Dear colleague,

When the panel and its border are held at one potential, the primary current density on both is
\begin{equation}
i(x)=i_\infty\,\frac{|x|}{\sqrt{x^2-g^2}},\qquad |x|>g ,
\label{result}
\end{equation}
where $2g$ is the width of the insulating gap, $x$ is measured from its centre, and $i_\infty$ is the current density far above the surface. Each electrode collects the current that would fall on its own width in a uniform field, plus a surplus. As the width counted grows without limit, this surplus tends to $i_\infty g$ per unit length of edge, the uniform current over half the gap. The derivation follows, starting from the premises.

\paragraph{Premises and conventions.}
\begin{enumerate}
\item The electrolyte fills $y>0$. It is in a steady state, electrically neutral, free of concentration gradients and of uniform conductivity $\kappa$. The current density vector is therefore $-\kappa\nabla\phi$, with $\phi$ the potential in the electrolyte.
\item The panel occupies $x>g$, the border $x<-g$ and the insulator $|x|<g$, all in the plane $y=0$. Nothing varies along the third direction, and both electrodes extend without limit away from the gap.
\item The two metals are at equal potential and carry the same electrode reaction, with no overpotential. The electrolyte next to both then has one common potential, which I set to zero.
\item Far away the field is uniform: $\phi-Ey$ stays bounded as $x^2+y^2\to\infty$, with $E=i_\infty/\kappa>0$. The potential is continuous up to the surface, including the two edges $x=\pm g$.
\end{enumerate}
I count current into an electrode as positive. Since that current flows towards negative $y$,
\begin{equation}
i(x)=\kappa\left.\frac{\partial\phi}{\partial y}\right|_{y=0}.
\label{current}
\end{equation}

Conservation of charge requires $\nabla\cdot(-\kappa\nabla\phi)=0$. As $\kappa$ is uniform, this is Laplace's equation. The complete problem is
\begin{equation}
\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=0\quad (y>0),
\label{laplace}
\end{equation}
\begin{equation}
\phi=0\quad (y=0,\ |x|>g),\qquad
\frac{\partial\phi}{\partial y}=0\quad (y=0,\ |x|<g),
\label{boundary}
\end{equation}
together with the far-field condition and continuity.

\paragraph{A change of variable that straightens the field.}
Write $z=x+\mathrm{i}y$ and define
\begin{equation}
w(z)=X+\mathrm{i}Y=\sqrt{z-g}\,\sqrt{z+g},
\label{map}
\end{equation}
so that $w^2=z^2-g^2$. In the electrolyte the arguments of $z-g$ and $z+g$ lie between $0$ and $\pi$. I take each root with half the argument of its radicand. This makes $w$ analytic for $y>0$ and fixes its values on the surface.

On the panel both arguments are $0$. Over the gap the argument of $z-g$ is $\pi$ and that of $z+g$ is $0$. On the border both are $\pi$. Hence
\begin{equation}
w=\left\{\begin{array}{ll}
\sqrt{x^2-g^2}, & x>g,\\[2pt]
\mathrm{i}\sqrt{g^2-x^2}, & |x|<g,\\[2pt]
-\sqrt{x^2-g^2}, & x<-g.
\end{array}\right.
\label{values}
\end{equation}
In the $w$ plane the two electrodes thus lie on the real axis, and the insulator lies on a segment of the imaginary axis, from $0$ to $\mathrm{i}g$. A uniform field along the imaginary axis meets the electrodes at right angles and runs parallel to the insulator. This suggests the trial solution
\begin{equation}
\phi=E\,Y=E\,\mathrm{Im}\,w .
\label{solution}
\end{equation}

\paragraph{Checking every condition.}
The imaginary part of an analytic function satisfies Laplace's equation, so (\ref{laplace}) holds. By (\ref{values}), $Y=0$ on both electrodes, which is the first condition in (\ref{boundary}).

For the second condition I need the derivative. Differentiating $w^2=z^2-g^2$ gives
\begin{equation}
\frac{dw}{dz}=\frac{z}{w}.
\label{derivative}
\end{equation}
The Cauchy--Riemann equations give
\begin{equation}
\frac{dw}{dz}=\frac{\partial Y}{\partial y}+\mathrm{i}\,\frac{\partial Y}{\partial x}.
\label{cr}
\end{equation}
Over the gap, (\ref{values}) turns (\ref{derivative}) into
\begin{equation}
\frac{dw}{dz}=-\,\frac{\mathrm{i}\,x}{\sqrt{g^2-x^2}},\qquad |x|<g .
\end{equation}
Its real part is zero, so $\partial Y/\partial y=0$ there and no current enters the insulator.

For the far field, use $(z-w)(z+w)=g^2$, or
\begin{equation}
z-w=\frac{g^2}{z+w}.
\label{far}
\end{equation}
With the chosen roots, $w/z\to1$ as $|z|\to\infty$. The right side of (\ref{far}) therefore tends to zero, and so does $\phi-Ey=-E\,\mathrm{Im}(z-w)$. Finally, $w$ is continuous at the two edges, where it vanishes. All conditions are met.

\paragraph{Why no other solution exists.}
Let $u$ be the difference of two solutions. It satisfies Laplace's equation and (\ref{boundary}), it is continuous, and it is bounded at infinity.

First consider $|z|>g$. There $u=0$ on the real axis, so the odd continuation $u(x,-y)=-u(x,y)$ is harmonic throughout the exterior of the disc, by the Schwarz reflection principle. A harmonic function that is bounded at infinity has an expansion there consisting of a constant and terms that decay at least as $1/|z|$. Oddness removes the constant, so $u\to0$ at infinity.

Now return to the half plane and continue $u$ evenly instead, $u(x,-y)=u(x,y)$, through the gap. Since $\partial u/\partial y=0$ on the gap, the continued function is harmonic in the whole plane cut along the two electrodes. It is zero on both cuts and tends to zero at infinity. The maximum principle, applied to $u$ and to $-u$, gives $u=0$. Equation (\ref{solution}) is therefore the solution.

\paragraph{The current density.}
On the panel, $z/w=x/\sqrt{x^2-g^2}$. On the border, $x$ and $w$ are both negative, and $z/w=|x|/\sqrt{x^2-g^2}$. Both values are real, so by (\ref{cr}) they equal $\partial Y/\partial y$. Inserting this into (\ref{current}) with $\kappa E=i_\infty$ gives (\ref{result}). The conductivity has cancelled: under these premises the distribution depends on geometry through $x/g$ and on nothing else.

\paragraph{The half-gap surplus.}
Count the current, per unit length of edge, that the panel receives between its edge $x=g$ and a position $x=L$:
\begin{equation}
J(L)=\int_g^L i\,dx
=i_\infty\Big[\sqrt{x^2-g^2}\,\Big]_g^L
=i_\infty\sqrt{L^2-g^2}.
\label{total}
\end{equation}
A uniform density $i_\infty$ on the same strip would supply $i_\infty(L-g)$. The surplus is
\begin{equation}
S(L)=i_\infty\left[\sqrt{L^2-g^2}-(L-g)\right]
=i_\infty g\left[1-\frac{g}{L+\sqrt{L^2-g^2}}\right].
\label{surplus}
\end{equation}
The second form follows from $L-\sqrt{L^2-g^2}=g^2/(L+\sqrt{L^2-g^2})$. It shows that $S(L)<i_\infty g$ for every finite $L$, and that
\begin{equation}
\lim_{L\to\infty}S(L)=i_\infty g .
\label{half}
\end{equation}
By symmetry the border has the same surplus.

The current lines show where this surplus comes from. Curves of constant $X$ cross curves of constant $Y$ at right angles, so $X$ is constant along each current line. By (\ref{far}), $x$ and $X$ agree far from the surface. A line that lands on the panel at $x$ therefore started far above it at the smaller abscissa $\sqrt{x^2-g^2}$. The lines that start above $0<x<g$ all land on the panel, and those that start above $-g<x<0$ land on the border.

\paragraph{The edge itself.}
Let $s=x-g$ be the distance from the panel's edge. Then
\begin{equation}
\frac{i}{i_\infty}=\frac{g+s}{\sqrt{s\,(s+2g)}} ,
\qquad
\frac{i}{i_\infty}\simeq\sqrt{\frac{g}{2s}}\quad (s\to0).
\label{edge}
\end{equation}
The density diverges at the edge, but its integral is finite. The mean density over a strip of width $d$ along the edge is $J(g+d)/d$, or
\begin{equation}
\bar\imath(d)=i_\infty\sqrt{1+\frac{2g}{d}} .
\label{mean}
\end{equation}

The distance at which the local density has fallen to $(1+p)\,i_\infty$, with $p>0$, follows from (\ref{result}). Squaring $x=(1+p)\sqrt{x^2-g^2}$ gives $x^2\,[(1+p)^2-1]=(1+p)^2g^2$, so that
\begin{equation}
s_p=g\left[\frac{1+p}{\sqrt{p\,(2+p)}}-1\right].
\label{margin}
\end{equation}
Since $di/dx=-i_\infty g^2/(x^2-g^2)^{3/2}<0$ on the panel, the local excess stays below the fraction $p$ at all distances beyond $s_p$. This margin is proportional to the gap.

\paragraph{What equal potential contributes.}
Suppose premise 3 is relaxed, so that the electrolyte beside the border is at potential $V$ while that beside the panel stays at zero. Consider
\begin{equation}
\Lambda=\ln\frac{z+w}{g},\qquad
\frac{d\Lambda}{dz}=\frac{1+z/w}{z+w}=\frac1w .
\end{equation}
On the panel $z+w$ is positive and $\mathrm{Im}\,\Lambda=0$. On the border $z+w$ is negative and $\mathrm{Im}\,\Lambda=\pi$. Over the gap $1/w$ is imaginary, so $\mathrm{Im}\,\Lambda$ carries no current into the insulator. It is also bounded. The potential $\phi=E\,Y+(V/\pi)\,\mathrm{Im}\,\Lambda$ therefore meets the new conditions, and the uniqueness argument applies unchanged to the difference of two such solutions. Taking the normal derivative gives
\begin{equation}
i(x)=\frac{i_\infty|x|\pm\kappa V/\pi}{\sqrt{x^2-g^2}},
\label{unequal}
\end{equation}
with the upper sign on the panel and the lower on the border. The added term contributes $(\kappa V/\pi)\,\mathrm{arcosh}(L/g)$ to $J(L)$, which grows without limit as $L\to\infty$. The half-gap rule (\ref{half}) thus requires $V=0$. Both electrodes remain cathodic over their whole surface provided that $|V|\le\pi i_\infty g/\kappa$.

\paragraph{Your panel and border.}
Take the gap of 10~mm, so $g=$ 5~mm, and a far-field current density of 20~mA/cm$^2$. Treat the facing copper edges as long and straight, and panel and border as wide electrodes at equal potential, as the premises require.

By (\ref{half}), the full surplus on each side is 10~mA per centimetre of edge. Of this, (\ref{surplus}) places 95.4\% within 50~mm of the edge.

At a distance of 1~mm from the edge, (\ref{edge}) gives a local density of 36.2~mA/cm$^2$. The mean over the strip between that point and the edge is larger, 66.3~mA/cm$^2$ by (\ref{mean}), which is 3.32 times the far-field value.

If you accept a local excess of 10\%, (\ref{margin}) puts the first acceptable point 7.00~mm inside the panel's edge. Halving the gap, with the same far field, would halve that margin to 3.50~mm and halve the surplus to 5~mA per centimetre of edge.

The plot below shows the local density against the distance from the panel's edge for gaps of 10~mm and 5~mm, with the far-field density held at 20~mA/cm$^2$. Both curves fall steeply near the edge and then level off towards the far-field value. The curve for the narrower gap crosses the accepted limit, 10\% above that value, at half the distance.

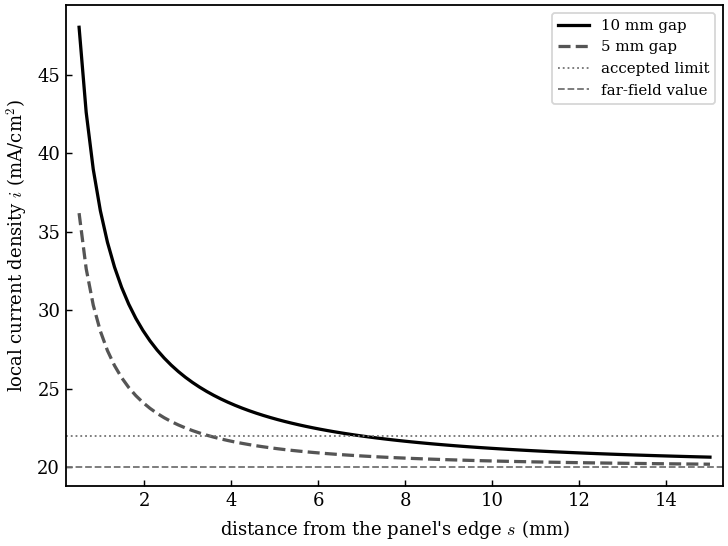

